# Minimum of the Wagner number at half the limiting current

## Statement

Let $i>0$ be the magnitude of the cathodic current density and $\eta>0$ that of the overpotential, including its concentration part. For first-order Tafel kinetics with uniform mass transfer,

$$i=i_0\left(1-\frac{i}{i_L}\right)e^{\eta/b},\qquad 0<i<i_L,$$

the Wagner number is

$$\mathrm{Wa}\equiv\frac{\kappa}{L}\frac{d\eta}{di}=\frac{\kappa b\,i_L}{L\,i\,(i_L-i)} .$$

Its unique minimum is

$$\mathrm{Wa}_{\min}=\frac{4\kappa b}{L\,i_L}\quad\text{at}\quad i=\frac{i_L}{2}.$$

Here $\kappa$ is the conductivity, $L$ the characteristic length, $i_L$ the limiting current density, $i_0$ the exchange current density at bulk composition, and $b$ the overpotential per factor $e$ in current at fixed surface concentration. All five are independent of $i$. A low Wa means that the ohmic resistance weighs heavily against the slope of the polarization curve, so by this measure ohmic nonuniformity is worst at half the limiting current.

**Two-patch model.** Two equal cathode patches face an equipotential anode through separate, straight electrolyte columns of lengths $L(1-\delta)$ and $L(1+\delta)$, with $0<\delta<1$. The mean current density $i$ is held fixed, and the patches carry $i(1+\varepsilon)$ and $i(1-\varepsilon)$. With $x=i/i_L$ and $\lambda=L i_L/(\kappa b)$, the split $\varepsilon$ obeys

$$\delta=\varepsilon+\frac{1}{\lambda x}\left[\operatorname{artanh}\varepsilon+\operatorname{artanh}\frac{x\varepsilon}{1-x}\right],\qquad \lim_{\delta\to0}\frac{\varepsilon}{\delta}=\frac{1}{1+\mathrm{Wa}} .$$

The limiting response is therefore largest exactly at $i=i_L/2$.

## Numbers for a tin-silver bump bath

The bath has $i_L=$ 150 mA/cm². One effective reaction stands for the total tin-silver current. Assumed parameters are $\kappa=$ 0.3 S/cm, $b=$ 50 mV, $L=$ 1 cm and $\delta=$ 0.1. The results belong to this model.

The minimum is $\mathrm{Wa}_{\min}=$ 0.400 at 75 mA/cm², where the limiting response $\varepsilon/\delta$ is 0.714.

| Mean $i$ (mA/cm²) | Wa | $\delta/(1+\mathrm{Wa})$ | $\varepsilon$ from the full equation |
|---|---|---|---|
| 30 | 0.625 | 0.06154 | 0.06151 |
| 75 | 0.400 | 0.07143 | 0.07139 |
| 120 | 0.625 | 0.06154 | 0.06114 |

The middle row has the largest split of the three. The outer rows share one Wa because $i(i_L-i)$ is unchanged when $i$ is replaced by $i_L-i$.

## Proof of the minimum

Solving the rate law for the overpotential gives

$$\eta=b\ln\frac{i}{i_0(1-i/i_L)},\qquad \frac{d\eta}{di}=\frac{b}{i}+\frac{b}{i_L-i}=\frac{b\,i_L}{i(i_L-i)} .$$

The term $b/i$ falls with current, and the term $b/(i_L-i)$, which comes from depletion, rises. Multiplication by $\kappa/L$ gives Wa. Completing the square in its denominator,

$$i(i_L-i)=\frac{i_L^2}{4}-\left(i-\frac{i_L}{2}\right)^2,$$

shows that the denominator has its unique maximum $i_L^2/4$ at $i=i_L/2$. This is the minimum of Wa.

Current density $i$ is varied in the plot of Wa and its two terms, $\kappa b/(Li)$ and $\kappa b/[L(i_L-i)]$, with $i_L=$ 150 mA/cm², $\kappa=$ 0.3 S/cm, $b=$ 50 mV and $L=$ 1 cm held fixed. The falling and rising terms cross at $i_L/2$, where their sum Wa is lowest, and Wa climbs symmetrically on both sides.

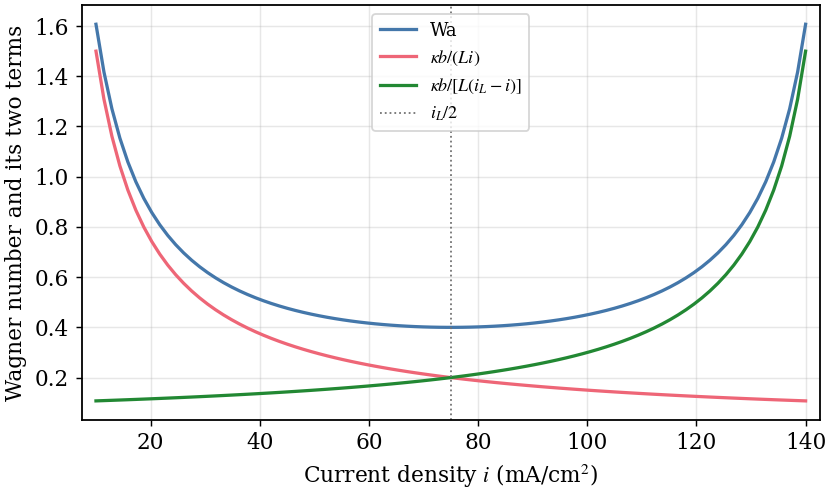

## Proof for the two patches

Both columns bridge the same voltage, so $\eta$ plus the ohmic drop is equal for the two patches. Divided by $b$, this condition reads

$$\ln\frac{(1+\varepsilon)(1-x+x\varepsilon)}{(1-\varepsilon)(1-x-x\varepsilon)}+\lambda x\left[(1-\delta)(1+\varepsilon)-(1+\delta)(1-\varepsilon)\right]=0 .$$

The square bracket equals $2(\varepsilon-\delta)$. The logarithm equals $2\operatorname{artanh}\varepsilon+2\operatorname{artanh}[x\varepsilon/(1-x)]$. Solving for $\delta$ gives the stated equation. Its right side rises from zero without bound as $\varepsilon$ runs from 0 to the smaller of 1 and $(1-x)/x$, so each $\delta$ has one split.

For small $\varepsilon$, $\operatorname{artanh}u=u+O(u^3)$ gives

$$\delta=\varepsilon\left[1+\frac{1}{\lambda x(1-x)}\right]+O(\varepsilon^3)=\varepsilon(1+\mathrm{Wa})+O(\varepsilon^3),$$

which proves the limit.

## Comparison at finite asymmetry

The general statement locates the minimum of a local slope. A finite split samples the curve on both sides of the mean. At fixed $\varepsilon$ the slope of the required asymmetry at half the limiting current is

$$\left.\frac{\partial\delta}{\partial x}\right|_{x=1/2}=\frac{8}{\lambda}\left[\frac{\varepsilon}{1-\varepsilon^2}-\operatorname{artanh}\varepsilon\right]>0,$$

because $\operatorname{artanh}\varepsilon=\int_0^\varepsilon dt/(1-t^2)<\varepsilon/(1-\varepsilon^2)$. Expanding the inverse hyperbolic tangents gives

$$\delta=\varepsilon+\frac1\lambda\sum_{k=0}^{\infty}\frac{\varepsilon^{2k+1}}{2k+1}\left[\frac1x+\frac{x^{2k}}{(1-x)^{2k+1}}\right].$$

Every bracket is convex in $x$, so $\delta$ has one minimum, and it lies below $x=1/2$. Since $\delta$ increases with $\varepsilon$, this minimum is also the point of largest split at that fixed asymmetry.

For a prescribed split $\varepsilon=$ 0.2, the worst mean current density is 74.04 mA/cm², and the asymmetry there is $\delta=$ 0.281. As $\varepsilon\to0$, the worst point moves to $i_L/2$, in agreement with the Wagner number.